# Screening on the imaginary frequency axis in a model wiring metal

## Problem

The conduction electrons of a model wiring metal form a homogeneous, spin-unpolarised electron gas at zero temperature, with a uniform neutralising background. The dispersion is $\varepsilon_k=\hbar^2k^2/2m$, where $m$ is the free-electron mass. The electron density has the assumed value $n=$ 8 × 10²² cm$^{-3}$.

A GW calculation on the imaginary axis needs the screened interaction $W(q,i\omega)$ at the wave number $q=$ 10 nm$^{-1}$. In the random-phase approximation it is

$$W=\frac{v}{\epsilon},\qquad \epsilon=1-v\chi_0,\qquad v(q)=\frac{e^2}{\varepsilon_0q^2}.$$

Here $\omega$ is real, and $\chi_0$ is the density response of the non-interacting gas to a potential energy:

$$\chi_0(q,i\omega)=2\int\frac{d^3k}{(2\pi)^3}\,
\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{i\hbar\omega+\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k+\mathbf q}} .$$

The occupation $f_{\mathbf k}$ is 1 for $k<k_F$ and 0 for $k>k_F$. The factor 2 counts spin, and the value at $\omega=0$ is the limit $\omega\to0$.

1. Find $\chi_0$, $\epsilon$ and $W$ at $\hbar\omega=0$, 2 eV, 10 eV and 40 eV.
2. Find the energy $\hbar\omega_{1/2}$ at which screening halves the bare interaction, $W=v/2$, and show that there is one such positive energy.
3. Find the relative error in $W$ at $\hbar\omega=$ 10 eV if $\chi_0$ is replaced by its limit for $q\ll k_F$ at fixed $\omega/q$.

## Solution

### Formula and answers

Define

$$z=\frac{q}{2k_F},\qquad u=\frac{|\omega|}{qv_F},\qquad v_F=\frac{\hbar k_F}{m},\qquad N(0)=\frac{mk_F}{\pi^2\hbar^2},$$

where $N(0)$ is the density of states at the Fermi energy per volume, for both spins. Then $\chi_0=-N(0)\,F(z,u)$ with

$$F=\frac12+\frac{1-z^2+u^2}{8z}\ln\frac{(1+z)^2+u^2}{(1-z)^2+u^2}
-\frac u2\left[\arctan\frac{1+z}{u}+\arctan\frac{1-z}{u}\right].$$

The arctangents take their principal values. The function $\chi_0$ is real and negative, and it rises strictly towards zero as $|\omega|$ grows at fixed $q$. For $z\to0$ at fixed $u>0$,

$$F\to1-u\arctan\frac1u .$$

The answers for the model metal are:

1. The screened interaction is 0.0447 eV nm³ at $\omega=0$. At the three finite energies, in ascending order, it is 0.0566, 0.109 and 0.170 eV nm³.
2. The half-screening energy is $\hbar\omega_{1/2}=$ 7.01 eV.
3. The small-$q$ limit puts $W$ too low by 2.21 %.

### Proof of the formula

**Reduction to one Fermi sphere.** Let $\omega\neq0$ and $\Delta=\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}$. The denominator has magnitude at least $\hbar|\omega|$, so the terms with $f_{\mathbf k}$ and $f_{\mathbf k+\mathbf q}$ can be integrated separately. In the second term, substitute $\mathbf k\to-\mathbf k-\mathbf q$. This turns $f_{\mathbf k+\mathbf q}$ into $f_{\mathbf k}$ and $\Delta$ into $-\Delta$. Hence

$$\chi_0=2\int\frac{d^3k}{(2\pi)^3}f_{\mathbf k}
\left[\frac1{i\hbar\omega-\Delta}+\frac1{-i\hbar\omega-\Delta}\right]
=-4\int\frac{d^3k}{(2\pi)^3}\,f_{\mathbf k}\frac{\Delta}{\Delta^2+\hbar^2\omega^2}.$$

The two terms in the bracket are complex conjugates, so $\chi_0$ is real.

**Reduction to one dimension.** Let $k_Fs$ be the component of $\mathbf k$ along $\mathbf q$. Then

$$\Delta=\frac{\hbar^2}{m}\left(\frac{q^2}{2}+qk_Fs\right)=\hbar qv_F(z+s).$$

The plane at fixed $s$ cuts the Fermi sphere in a disk of area $\pi k_F^2(1-s^2)$. The prefactor of the remaining integral is

$$\frac{4\pi k_F^3}{(2\pi)^3\,\hbar qv_F}=\frac{k_F^3}{2\pi^2}\,\frac{m}{2z\hbar^2k_F^2}=\frac{N(0)}{4z},$$

because $\hbar qv_F=2z\hbar^2k_F^2/m$. Therefore

$$F=\frac1{4z}\int_{-1}^{1}(1-s^2)\frac{z+s}{(z+s)^2+u^2}\,ds .$$

**Integration.** With $t=z+s$, the factor $1-s^2$ becomes $1-z^2+2zt-t^2$. An antiderivative of the integrand is

$$G(t)=\frac{1-z^2+u^2}{2}\ln(t^2+u^2)+2z\left(t-u\arctan\frac tu\right)-\frac{t^2}{2}.$$

Between $t=z-1$ and $t=z+1$, the terms $2zt$ and $-t^2/2$ contribute $4z-2z=2z$. The logarithm and the arctangents contribute their differences at these limits. Division by $4z$ gives the stated $F$.

**Sign and monotonicity.** Integrate the one-dimensional form by parts, with $\tfrac12\ln[(z+s)^2+u^2]$ as the antiderivative of the fraction. The boundary terms vanish because $1-s^2=0$ at both ends. Combining $s$ with $-s$ then gives

$$F=\frac1{4z}\int_0^1 s\,\ln\left[1+\frac{4sz}{(s-z)^2+u^2}\right]ds .$$

For $0<s<1$ and $u>0$ the integrand is positive and decreases strictly with $u$. Thus $F>0$, and $F$ falls strictly as $|\omega|$ grows. Since $\ln(1+x)\le x$ for $x\ge0$ and $(s-z)^2+u^2\ge u^2$,

$$F\le\frac{1}{u^2}\int_0^1s^2\,ds=\frac1{3u^2},$$

so $F\to0$ for $u\to\infty$.

**Limits.** For $z\to0$ at fixed $u>0$, the logarithm divided by $4z$ tends uniformly to $s/(s^2+u^2)$. Hence

$$F\to\int_0^1\frac{s^2}{s^2+u^2}\,ds=1-u\arctan\frac1u .$$

For $u\to0$ at fixed $z<1$, the arctangents stay bounded and their prefactor vanishes. This leaves

$$F(z,0)=\frac12+\frac{1-z^2}{4z}\ln\frac{1+z}{1-z}.$$

### Numerical evaluation

**Scales of the gas.** A filled Fermi sphere with two spin states holds $n=k_F^3/3\pi^2$ electrons per volume, so

- $k_F=(3\pi^2n)^{1/3}=$ 13.3 nm$^{-1}$
- $v_F=\hbar k_F/m=$ 1.54 × 10⁶ m/s
- $N(0)=mk_F/\pi^2\hbar^2=$ 17.7 eV$^{-1}$ nm$^{-3}$

**Scales at the given wave number.**

- $z=q/2k_F=$ 0.375
- $\hbar qv_F=$ 10.2 eV
- $v=e^2/\varepsilon_0q^2=$ 0.181 eV nm³
- $vN(0)=$ 3.21, in which the units eV nm³ and eV$^{-1}$ nm$^{-3}$ cancel

**Part 1.** At $\hbar\omega=$ 10 eV, the reduced frequency is $u=\hbar\omega/(\hbar qv_F)=$ 0.984. The logarithm in $F$ equals 0.744, and the sum of the arctangents equals 1.52. The three terms of $F$ are therefore $1/2$, 0.453 and −0.746, with the sum $F=$ 0.207. It follows that

- $\chi_0=-N(0)F=$ −3.68 eV$^{-1}$ nm$^{-3}$
- $\epsilon=1+vN(0)F=$ 1.66
- $W=v/\epsilon=$ 0.109 eV nm³

The same steps give the other finite frequencies. The static row uses $F(z,0)$.

| $\hbar\omega$ (eV) | $u$ | $F$ | $\chi_0$ (eV$^{-1}$ nm$^{-3}$) | $\epsilon$ | $W$ (eV nm³) |
|---|---|---|---|---|---|
| 0 | 0 | 0.952 | −16.9 | 4.05 | 0.0447 |
| 2 | 0.197 | 0.685 | −12.1 | 3.20 | 0.0566 |
| 10 | 0.984 | 0.207 | −3.68 | 1.66 | 0.109 |
| 40 | 3.94 | 0.0205 | −0.364 | 1.07 | 0.170 |

**Part 2.** The condition $W=v/2$ means $\epsilon=2$, or

$$vN(0)\,F(z,u)=1 .$$

At $u=0$ the left side is 3.05, which exceeds 1. It decreases continuously and strictly to zero as $u$ grows, so exactly one positive root exists. The root is $u_{1/2}=$ 0.690, and

$$\hbar\omega_{1/2}=u_{1/2}\,\hbar qv_F,$$

which equals 0.690 × 10.2 eV = 7.01 eV. Below this energy $W<v/2$, and above it $W>v/2$.

**Part 3.** At $\hbar\omega=$ 10 eV, the small-$q$ limit gives $F=1-u\arctan(1/u)=$ 0.219 in place of 0.207. The larger $F$ raises $\epsilon$ to 1.70 and lowers $W$ to 0.106 eV nm³. Relative to the value from the full formula, $W$ is too low by 2.21 %.

The screened interaction climbs from its static value towards the bare $v$ as the imaginary frequency grows and passes $v/2$ at 7.01 eV, while the small-$q$ limit runs slightly below the full result. The curves show $W$ from both forms of $\chi_0$ against $\hbar\omega$, with $q=$ 10 nm$^{-1}$ and $n=$ 8 × 10²² cm$^{-3}$ held fixed.

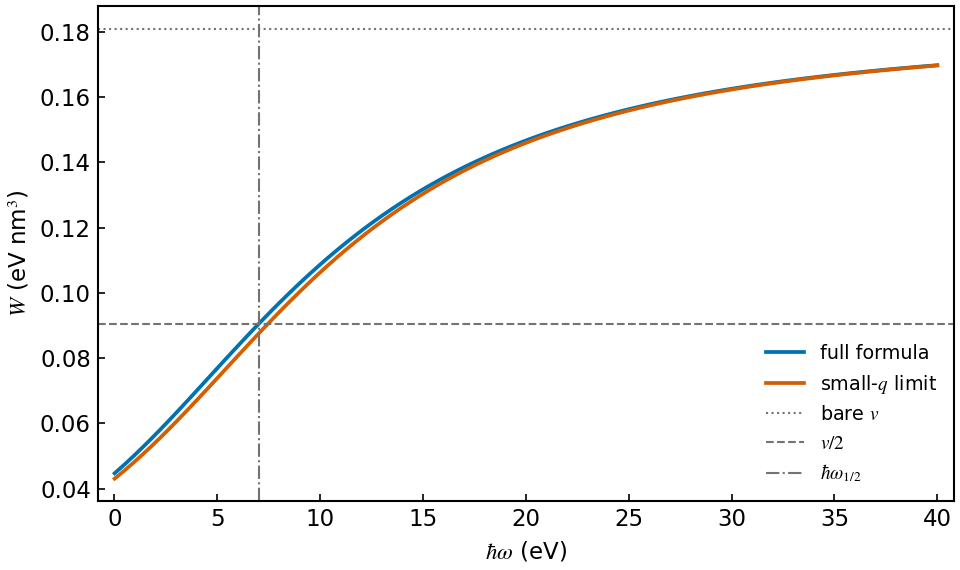

